# Where to put a grid

The mean energy of a filled band can be estimated by averaging over an $N\times N$ grid of wavevectors. Nasrin and Tomasi did this for a model honeycomb sheet with a gap of 1.6 eV, described by hopping between neighbouring sites. They slid the grid by $s$ steps along one reciprocal axis and by $-s$ along the other, then divided each error by that of the unshifted grid, which is centred on zero wavevector.

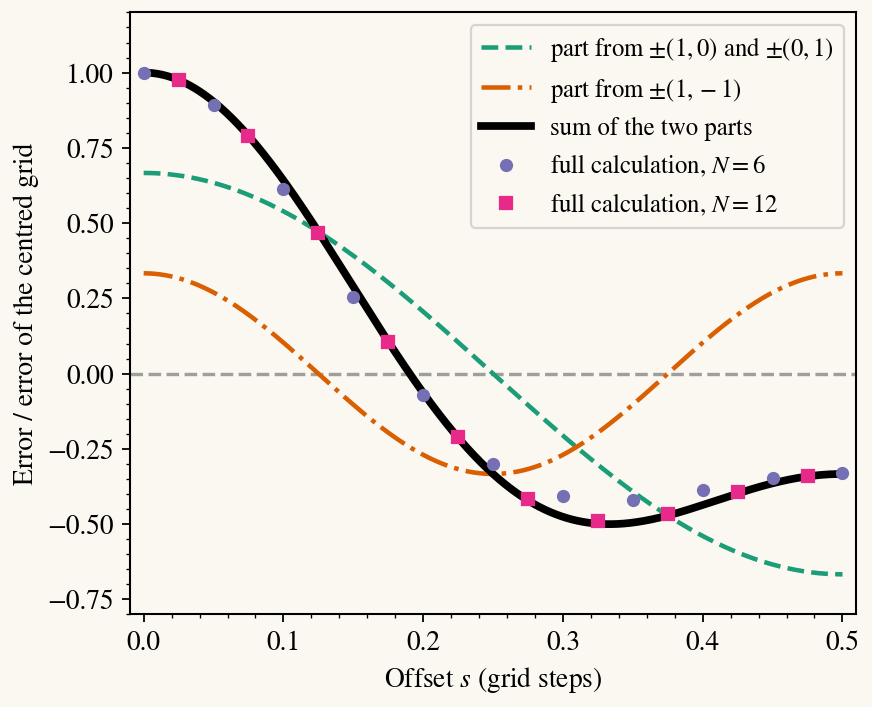

**Tomasi:** This shows that every grid has its own error curve. Between $s=0.3$ and $0.4$ the blue dots leave the black line. A finer grid will leave it somewhere else.

**Nasrin:** I see one curve that all fine grids share. Follow the magenta squares through that same stretch.

**Tomasi:** They stay on the line. And that's the finer grid, so the misfit shrinks as $N$ grows. But the centred error itself fell more than 300-fold from $N=6$ to $N=12$. Why would the shape survive?

**Nasrin:** Think of the band energy as a sum of waves, one for each lattice vector. The grid averages most of them to zero. It misses those whose vector is $N$ times a lattice vector $(n_1,n_2)$, because they have the same value at every grid point. Sliding the grid by $(s_1,s_2)$ steps only turns their phase, by $2\pi(n_1s_1+n_2s_2)$. There's no $N$ in that.

**Tomasi:** So $N$ sets the size and the offset sets the shape. And the blue misfit?

**Nasrin:** Waves from longer vectors. They fade faster with $N$, leaving the six shortest, which are equally strong by symmetry. In opposite pairs they give

$$\frac{\text{error}}{\text{centred error}}\approx\frac{\cos 2\pi s_1+\cos 2\pi s_2+\cos 2\pi(s_1-s_2)}{3}$$

**Tomasi:** With our slide, $s_1-s_2=2s$. That's why the orange curve completes a full cycle while the teal one manages half. Then what happens where the black line crosses zero?

**Nasrin:** Go straight up and down from that crossing and compare the teal and orange heights.

**Tomasi:** Equal and opposite. Neither part has vanished; they cancel.

**Nasrin:** Put the $N=12$ grid at exactly that offset and its error is about 730 times smaller than when centred. What's left comes from the longer vectors.

**Tomasi:** Let me try a slide we haven't drawn: along the first axis only, so $s_2=0$. Two cosines become $\cos 2\pi s$ and the third stays at 1. The ratio is $(1+2\cos 2\pi s)/3$, which is zero when $\cos 2\pi s=-\tfrac12$. A third of a step!

**Nasrin:** And if you go on to half a step?

**Tomasi:** $(1-2)/3$. The sign has flipped, and the height is the one where our black curve ends.